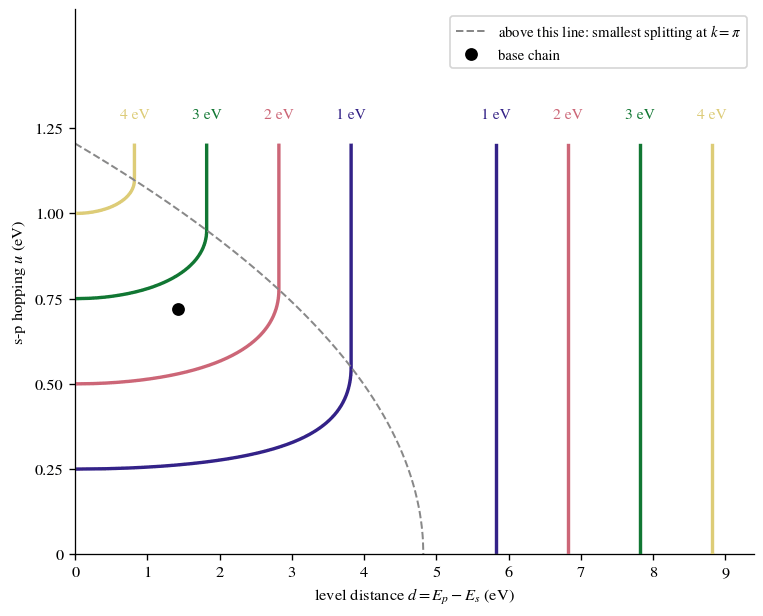

The dashed line isn't where the band inversion ends. Follow it across the coloured contours: the smallest splitting between the two bands is still finite at each crossing. The line only marks where the minimum arrives at $k=\pi$.

The actual border gives you a parameter that isn't printed on the plot. In this tight-binding chain, with one s and one p orbital per site, s-p hopping vanishes by symmetry at $k=\pi$. The splitting there is

$$G=|d-2T|,$$

where $T$ is the sum of the s-s and p-p hopping strengths. That is why the contours turn vertical, and why equal labels come in pairs centred on $d=2T$. Take the midpoint of the two dark blue verticals: it lies near 4.8 eV, so $T\approx2.4$ eV. For $u>0$, the gap closes at that midpoint, and the inverted chains lie to its left.

You can check this on the other axis. At $d=0$,

$$G(k)^2=4T^2\cos^2k+16u^2\sin^2k,$$

which is independent of $k$ when $u=T/2$. So read the height at which the dashed line meets the left axis and double it. You should recover the same $T$.

The two hoppings can't be separated this way: their difference moves both bands together and leaves every contour unchanged.

Run time: a run of the calculation behind this needed 0.3 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
